Photon-noise bound for moiré alignment

A template grating lies over a substrate grating of slightly different period, and their moiré fringes report how far the template has moved. This guide derives the smallest standard deviation with which N detected photons can give that displacement. Pause at each "Predict" and write down an answer before reading on.

1. Premises

Let x be the coordinate across the mark, perpendicular to the grating lines. The substrate grating, of period p2, is fixed. The template grating, of period p1 ≠ p2, is displaced by d along x.

(a) The intensity leaving the mark is proportional to the product of a template factor and a substrate factor:

G1 = A1 [1 + v1 cos(2π(x − d)/p1) + higher harmonics]
G2 = A2 [1 + v2 cos(2πx/p2) + higher harmonics]

(b) The imaging optics deliver to the detector the constant part of the product and the first-order difference-frequency part. All other parts are removed.

(c) The resulting fringes have a known visibility V, with 0 < V < 1, which does not change with d. Visibility means (maximum − minimum)/(maximum + minimum) of the intensity. Any uniform background is included in V, and its photons are included in N.

(d) The observed window has length L and holds a whole number of fringes.

(e) Photon arrivals are a Poisson process with a rate proportional to the intensity. N photons are detected, and each position x1, …, xN is recorded without further error.

(f) The estimator D, a function of the recorded positions, has finite variance and is locally unbiased at the true displacement d0. This means that its mean equals d0 when d = d0, and that the derivative of its mean with respect to d is 1 there.

Premise (f) is local for a reason. The fringe pattern repeats when d grows by p1, so the mean of D repeats too and cannot equal d over more than one period. The displacement is therefore sought around a working point that is already known to within a period.

2. From displacement to fringe phase

Predict: if the template moves by one full period p1, by how many fringes does the moiré pattern move?

Multiply the two first harmonics and use cos a cos b = ½ cos(a − b) + ½ cos(a + b):

cos(2π(x − d)/p1) cos(2πx/p2)
= ½ cos(Kx − φ) + ½ cos(2π(1/p1 + 1/p2)x − φ)

with

K = 2π(1/p1 − 1/p2),  φ = 2πd/p1.

By premise (b) the first term survives and the second does not. The detected intensity is therefore proportional to

1 + V cos(Kx − φ).

The factors v1 and v2 and the response of the optics at the difference frequency are all contained in V.

The answer to the prediction is one fringe: d = p1 gives φ = 2π. The period p2 sets the fringe spacing through K, but it does not appear in φ.

To find the magnification, follow a point of constant phase. Keeping Kx − 2πd/p1 constant gives

dx/dd = 2π/(p1 K) = p2/(p2 − p1) = M.

The fringes move M times as far as the template, and a negative M means the opposite direction. The fringe period is P = 2π/|K| = |M| p1.

3. The probability of a photon position

Over a whole number of fringes the cosine integrates to zero. The expected total count is then independent of d, so the count itself carries no information about the displacement. Given N detections, the Poisson premise makes their positions independent, each with probability density

h(x; d) = (1/L) [1 + V cos(Kx − φ)].

Predict: which photons say most about a small shift, those at a fringe maximum or those on a slope?

The sensitivity of the logarithm of the density to φ is called the score. Write u = Kx − φ. Since ∂u/∂φ = −1,

s(u) = ∂ ln h/∂φ = V sin u/(1 + V cos u).

At a maximum u = 0 and the score vanishes, so the slopes carry the information. The mean score is zero, because weighting s with the density leaves V sin u, which averages to zero over whole fringes.

4. Why no locally unbiased estimator can beat the score

For all N photons, the score with respect to displacement is

S = (2π/p1) [s(u1) + … + s(uN)],

where the factor 2π/p1 is dφ/dd. Let E denote the mean at d = d0.

The mean of D is an integral of D times the joint density of the positions. Because V < 1, the joint density at any d is at most a fixed multiple of that at d0, and the same holds for the size of its derivative. Together with the finite variance of D, this permits differentiation under the integral. The derivative of the joint density is the density times S, so premise (f) gives

1 = E[D S].

Since E[S] = 0, subtracting the constant d0 from D changes nothing:

1 = E[(D − d0) S].

Predict: which inequality turns this fixed correlation into a lower limit on the variance?

It is the Cauchy–Schwarz inequality, (E[AB])² ≤ E[A²] E[B²]. With A = D − d0 and B = S,

1 ≤ σ² E[S²],

where σ is the standard deviation of D at d0. The N scores are independent with zero mean, so the cross terms in E[S²] vanish:

E[S²] = N (2π/p1)² J,

where J is the mean of s² for one photon. Hence

σ ≥ p1/(2π √(N J)).

This is the Cramér–Rao bound for the present problem. What remains is J.

5. The information per photon

Averaging s² with the density cancels one factor 1 + V cos u. Over whole fringes the average over x becomes an average over one cycle of u:

J = (1/2π) ∫ V² sin²u/(1 + V cos u) du, from −π to π.

Predict: can the numerator be rearranged so that the denominator divides most of it?

Use sin²u = 1 − cos²u:

V² sin²u = (1 − V² cos²u) − (1 − V²).

The first bracket is (1 − V cos u)(1 + V cos u). Therefore

V² sin²u/(1 + V cos u) = 1 − V cos u − (1 − V²)/(1 + V cos u).

The first term averages to 1 and the second to 0. The third needs the average

B = (1/2π) ∫ du/(1 + V cos u), from −π to π.

Set t = tan(u/2). Then cos u = (1 − t²)/(1 + t²) and du = 2 dt/(1 + t²), and t runs from −∞ to ∞:

B = (1/π) ∫ dt/[(1 + V) + (1 − V)t²].

For positive a and b, the integral of 1/(a + b t²) over the whole line is π/√(ab). With a = 1 + V and b = 1 − V,

B = 1/√(1 − V²).

Putting the three averages together,

J = 1 − (1 − V²)/√(1 − V²) = 1 − √(1 − V²).

Check the direction of the result: raising V lowers √(1 − V²), so J rises and the bound on σ falls. As V → 0, J/V² → ½, and the bound approaches p1/(π V √(2N)). Faint fringes therefore cost precision in proportion to 1/V.

6. The result

σ ≥ p1/(2π √(N [1 − √(1 − V²)]))

Predict: would a larger moiré magnification lower this bound if N and V stay the same?

It would not, since neither p2 nor M appears. The fringe position makes the cancellation visible. A fringe displacement is M times the template displacement, so its bound is

|M| p1/(2π √(N J)) = P/(2π √(N J)).

Magnification enlarges the movement to be read and the photon-noise uncertainty of the reading by the same factor. Dividing by |M| to return to template displacement removes it.

7. Can the bound be reached?

Equality in Cauchy–Schwarz requires D − d0 to be proportional to S. Try

D = d0 + (p1/(2πNJ)) [s(u1) + … + s(uN)],

with every u evaluated at the known working point, u = Kx − φ0 and φ0 = 2πd0/p1.

Predict: what is the mean of D if the template is actually at d, a little away from d0?

Let δ = 2π(d − d0)/p1. The photon density is then proportional to 1 + V cos(u − δ), and

cos(u − δ) = cos u cos δ + sin u sin δ.

The score s(u) is odd in u, so the constant term and the cos u term average to zero. The remaining term gives

mean of s = sin δ · (1/2π) ∫ V² sin²u/(1 + V cos u) du = J sin δ.

Summing over N photons,

mean of D = d0 + (p1/2π) sin(2π(d − d0)/p1).

At d = d0 this equals d0 and has slope 1, so D satisfies premise (f). Its variance there is

(p1/(2πNJ))² · N J = p1²/(4π² N J),

which is the square of the bound. The limit is therefore attained at the working point, and no larger lower bound follows from the same premises.

8. Numerical illustration

Take a model template mark with period p1 = 1500 nm, N = 10⁶ detected photons and visibility V = 0.95. 

Predict: which quantity should be computed first?

Start with the information per photon:

J = 1 − √(1 − V²) = 0.688.

The bound on the template displacement is then

σ ≥ p1/(2π √(N J)) = 0.288 nm.

The plot below shows this bound against the visibility V, with p1 = 1500 nm and N = 10⁶ held fixed, together with the faint-fringe limit p1/(π V √(2N)). The two curves merge at low V, while at high V the full bound falls below the limit. At V = 0.95 the faint-fringe formula would give 0.355 nm instead of 0.288 nm.

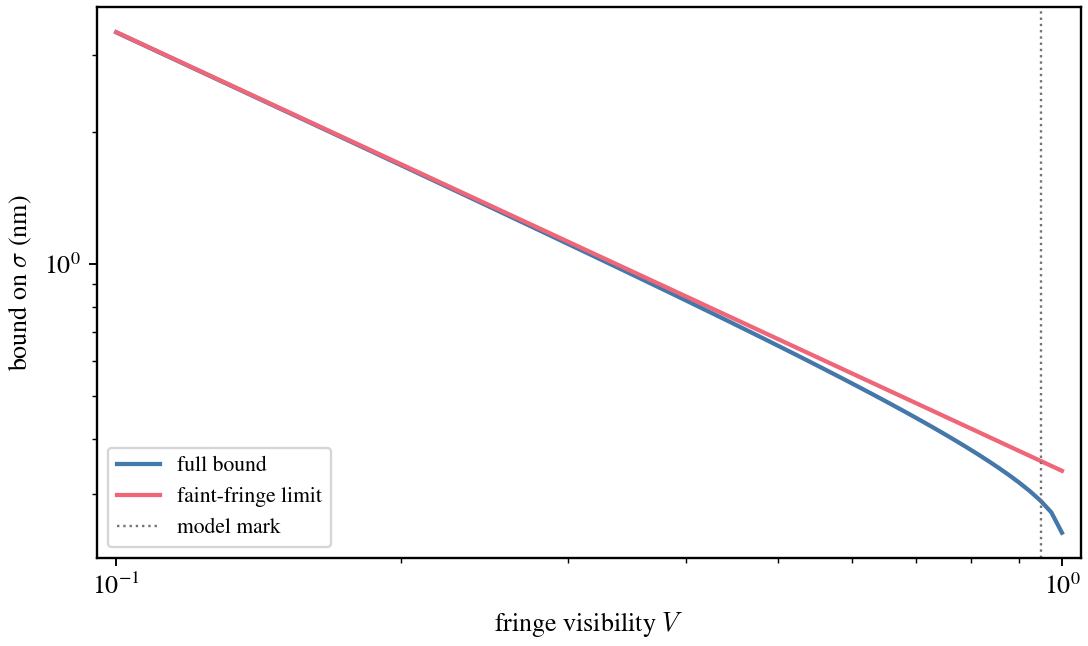

To see the role of magnification, let the substrate period have the assumed value p2 = 1600 nm. The magnification is M = 16, and the fringe period is 24 μm. The fringe position itself has a bound of 4.61 nm. Divided by M, this returns the same 0.288 nm for the template.